# Dimerisation constant and aluminium delivery of a source at 5 °C

I want the dimerisation constant of a metal-organic vapour, and the aluminium flow that its source delivers to an AlInP growth, from pressure and flow readings. My model source stands for trimethylaluminium at 5 °C under a headspace pressure of 400 mbar. The readings are made up for the exercise, so the inferred values belong to the model.

## Premises and forward model

I assume the following.

- The vapour is an ideal mixture of monomers, with one Al atom each, and dimers, with two.
- Their partial pressures obey $p_2=Kp_1^2$, where $K$ has the dimension of inverse pressure and depends on temperature alone.
- The condensed source fixes $p=p_1+p_2$, independently of the total headspace pressure $P>p$.
- An inert, insoluble carrier enters at molar flow $F_c$ and leaves saturated.

The positive root of $Kp_1^2+p_1=p$ is

$$p_1=\frac{\sqrt{1+4Kp}-1}{2K}.$$

In the outlet stream, molar flows stand in the ratio of partial pressures, and the carrier has partial pressure $P-p$. Counting $p_1+2p_2=2p-p_1$ for the metal atoms gives

$$F_{\rm Al}=F_c\,\frac{2p-p_1}{P-p}=\bar n\,F_0,\qquad F_0=\frac{F_c\,p}{P-p}. \tag{1}$$

Here $F_0$ is the flow that a pure monomer vapour of the same pressure $p$ would deliver, and $\bar n$ is the mean number of Al atoms per molecule. In terms of the monomer mole fraction within the vapour, $x=p_1/p$,

$$\bar n=2-x,\qquad Kp=\frac{1-x}{x^2}. \tag{2}$$

Since $0<x<1$, the delivery lies between $F_0$ and $2F_0$.

## The readings

I use three experiments, all at 5 °C. The first gives the static pressure $p$ over the source without carrier. The second gives $F_{\rm Al}$ from the aluminium collected at the outlet in a known time. In the third, a sample of saturated vapour without carrier is shut off from the source and expanded to $r$ times its volume, where it settles at pressure $q$. I assume that the walls neither take up nor release aluminium.

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| $p$ (mbar) | 4.70 | 0.02 |
| $P$ (mbar) | 400 | 1 |
| $F_c$ (mol/s) | 7.44 × 10⁻⁵ | 4 × 10⁻⁷ |
| $F_{\rm Al}$ (mol/s) | 1.75 × 10⁻⁶ | 2 × 10⁻⁸ |
| $r$ | 1000 | 2 |
| $q$ (mbar) | 0.00516 | 0.00002 |

I treat the six errors as independent and the temperature as free of error. I propagate to first order, adding independent contributions in quadrature.

## First attempt: invert the flow

The readings give $F_0$ = 8.85 × 10⁻⁷ mol/s. Equation (1) then yields $\bar n$ = 1.978, and equation (2) a monomer fraction $x_f$ = 0.022 and a nominal $K$ of 440 mbar⁻¹.

To find the error I differentiate $\bar n=F_{\rm Al}(P-p)/(F_c\,p)$. With $w=P/(P-p)$,

$$d\ln\bar n=d\ln F_{\rm Al}-d\ln F_c+w\,(d\ln P-d\ln p).$$

The relative uncertainty of $\bar n$ is 1.4 %. Because $dx=-d\bar n$, the absolute uncertainty of $x_f$ is $\sigma_f$ = 0.027, which exceeds $x_f$ itself.

From equation (2),

$$d\ln(Kp)=-\frac{2-x}{x(1-x)}\,dx,\qquad d\ln\bar n=-\frac{dx}{2-x},$$

and therefore

$$d\ln\bar n=a(x)\,d\ln(Kp),\qquad a(x)=\frac{x(1-x)}{(2-x)^2}. \tag{3}$$

A relative error in $\bar n$ is multiplied by $1/a$ on its way into $Kp$. The identity $(2-x)^2-8x(1-x)=(3x-2)^2$ shows that this factor is at least 8, with the minimum at $x=2/3$. At $x_f$ it is 180.

The interval $x_f\pm\sigma_f$ reaches down to $x=0$, where $K$ diverges, so the flow sets no upper limit on $K$. As $Kp$ falls monotonically with $x$, it does set a lower one: taking $x<x_f+2\sigma_f$ at the tabulated $p$, I get $K$ > 35 mbar⁻¹.

## Second attempt: invert the expansion

At lower pressure, equation (2) requires a larger monomer fraction, which I call $y$ for the expanded sample. Conservation of Al atoms at fixed temperature and the equilibrium condition read

$$p\,(2-x)=r\,q\,(2-y),\qquad Kq=\frac{1-y}{y^2}. \tag{4}$$

I define $g=rq/p$, which would equal 1 if the number of molecules stayed fixed. The readings give $g$ = 1.098. The first of equations (4) becomes

$$y=\frac{x+2g-2}{g},$$

so that $y<1$ restricts $x$ to $0<x<2-g$. Eliminating $K$ between (2) and (4) gives $(1-x)/x^2=(r/g)(1-y)/y^2$. After substituting $y$ and clearing denominators I have a cubic:

$$C(x)=r\,x^2(2-g-x)-(1-x)(x+2g-2)^2=0. \tag{5}$$

Its leading term is $-(r-1)x^3$, so $C$ is positive at large negative $x$. Further, $C(0)=-4(g-1)^2$ and $C(2-g)=-g^2(g-1)$ are negative, while $C(1/2)$ = 100 is positive. These signs locate all three roots: one is negative, one lies between 0 and $1/2$, and one between $1/2$ and $2-g$. The pressure readings thus admit two physical solutions.

| Solution | $x$ | $y$ | $K$ (mbar⁻¹) | $F_{\rm Al}$ from (1) (mol/s) |
|---|---|---|---|---|
| Dimer-rich | 0.00674 | 0.184 | 4650 | 1.76 × 10⁻⁶ |
| Monomer-rich | 0.902 | 0.9999 | 0.0256 | 9.71 × 10⁻⁷ |

In the first, a vapour made mostly of dimers splits a minority of them on expansion. In the second, a vapour with few dimers splits most of them. Both produce the same $g$.

The flow reading decides between them. The dimer-rich root lies 0.56 $\sigma_f$ from $x_f$ and the monomer-rich root 33 $\sigma_f$ from it, so I keep the dimer-rich root.

The curve of $g$ against $K$, calculated from (2) and (4) at fixed $p$ = 4.70 mbar and $r$ = 1000, passes through a maximum, so it meets the measured value 1.098 twice. The curve of $\bar n$ at the same $p$ rises monotonically and is near its measured value 1.978 at the dimer-rich root but far from it at the other. It is almost flat at large $K$, which is why the flow can select the root while the expansion is needed to fix $K$.

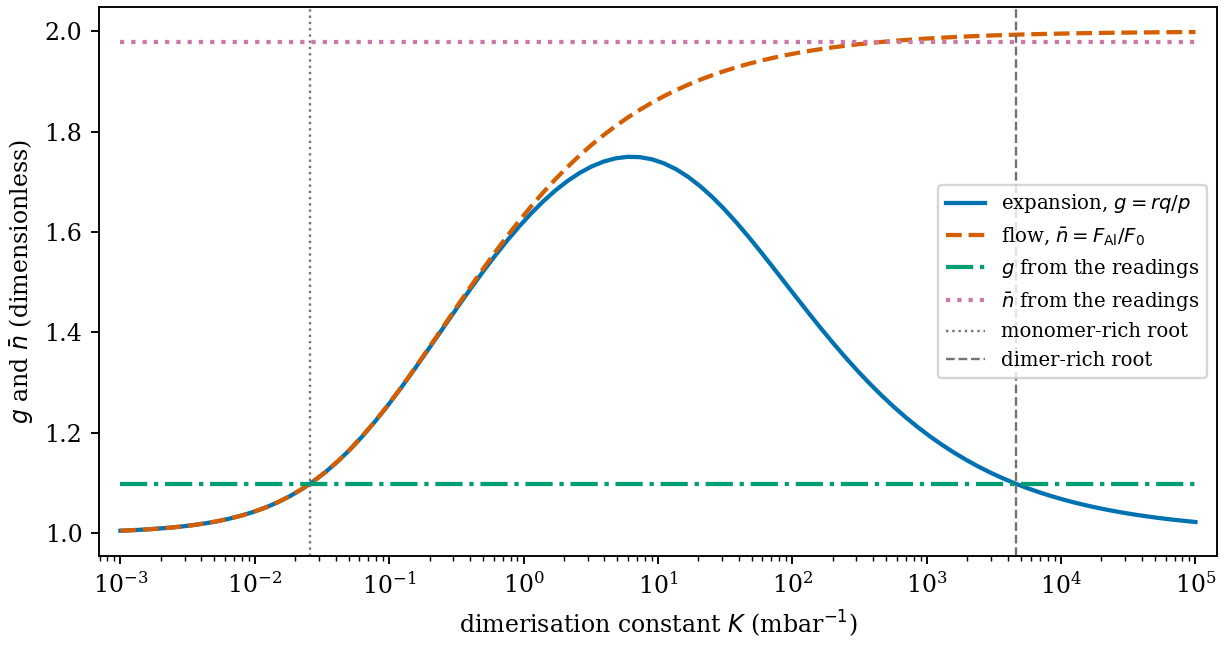

## How the errors reach K

I take the logarithmic differential of the atom balance in (4) and apply (3) to each state, writing $a_x=a(x)$ and $a_y=a(y)$:

$$d\ln p+a_x\,(d\ln K+d\ln p)=d\ln r+d\ln q+a_y\,(d\ln K+d\ln q).$$

Solving for the change in $K$,

$$d\ln K=\frac{(1+a_x)\,d\ln p-(1+a_y)\,d\ln q-d\ln r}{a_y-a_x}. \tag{6}$$

On the chosen root $a_x$ = 0.00169 and $a_y$ = 0.0456, which gives this budget.

| Reading | Coefficient in $d\ln K$ | Contribution to $\sigma_K/K$ (%) |
|---|---|---|
| $p$ | 22.8 | 9.7 |
| $q$ | −23.8 | 9.2 |
| $r$ | −22.8 | 4.6 |

The quadrature sum is 14 %. My result is **$K$ = 4600 mbar⁻¹, with a standard uncertainty of 700 mbar⁻¹**, which satisfies the lower limit from the flow.

To check the linearisation, I solve (5) again with $q$ moved by one standard uncertainty. Raising $q$ lowers $\ln K$ by 0.0904, and lowering $q$ raises it by 0.0942. Equation (6) gives 0.0922 for both.

## How the errors reach the delivery

The inferred $K$ is correlated with $p$, so I express the error of $\bar n$ through the independent readings. Inserting (6) into (3), with $B=a_x/(a_y-a_x)$,

$$d\ln\bar n=B\left[(1+a_y)(d\ln p-d\ln q)-d\ln r\right]. \tag{7}$$

With $B$ = 0.0384, I find $\bar n$ = 1.9933 ± 0.0005. The small value of $a_x$, which makes $K$ hard to obtain from the saturated vapour, makes $\bar n$ insensitive to the error in $K$.

For the flow calculated from equation (1),

$$d\ln F_{\rm Al}=d\ln F_c+w\,(d\ln p-d\ln P)+d\ln\bar n.$$

I substitute (7) and collect the two terms in $d\ln p$ before squaring. This gives **$F_{\rm Al}$ = 1.76 × 10⁻⁶ mol/s with a relative standard uncertainty of 0.74 %**, to which the carrier flow makes the largest contribution. The collected-aluminium reading enters this result through the choice of root alone.

## Consequence for AlInP

I assume that aluminium and indium are incorporated with equal efficiency and that the indium flow $F_{\rm In}$ is free of error. The Al fraction on the metal sites is then

$$z=\frac{F_{\rm Al}}{F_{\rm Al}+F_{\rm In}},\qquad dz=z(1-z)\,d\ln F_{\rm Al}.$$

If I aimed at $z=1/2$ while treating the vapour as pure monomer, I would set $F_{\rm In}=F_0$ and obtain $z=\bar n/(1+\bar n)$ = 0.666. Setting $F_{\rm In}$ equal to the inferred delivery of 1.76 × 10⁻⁶ mol/s gives $z=1/2$, with a standard uncertainty of 0.0019 carried over from the aluminium source.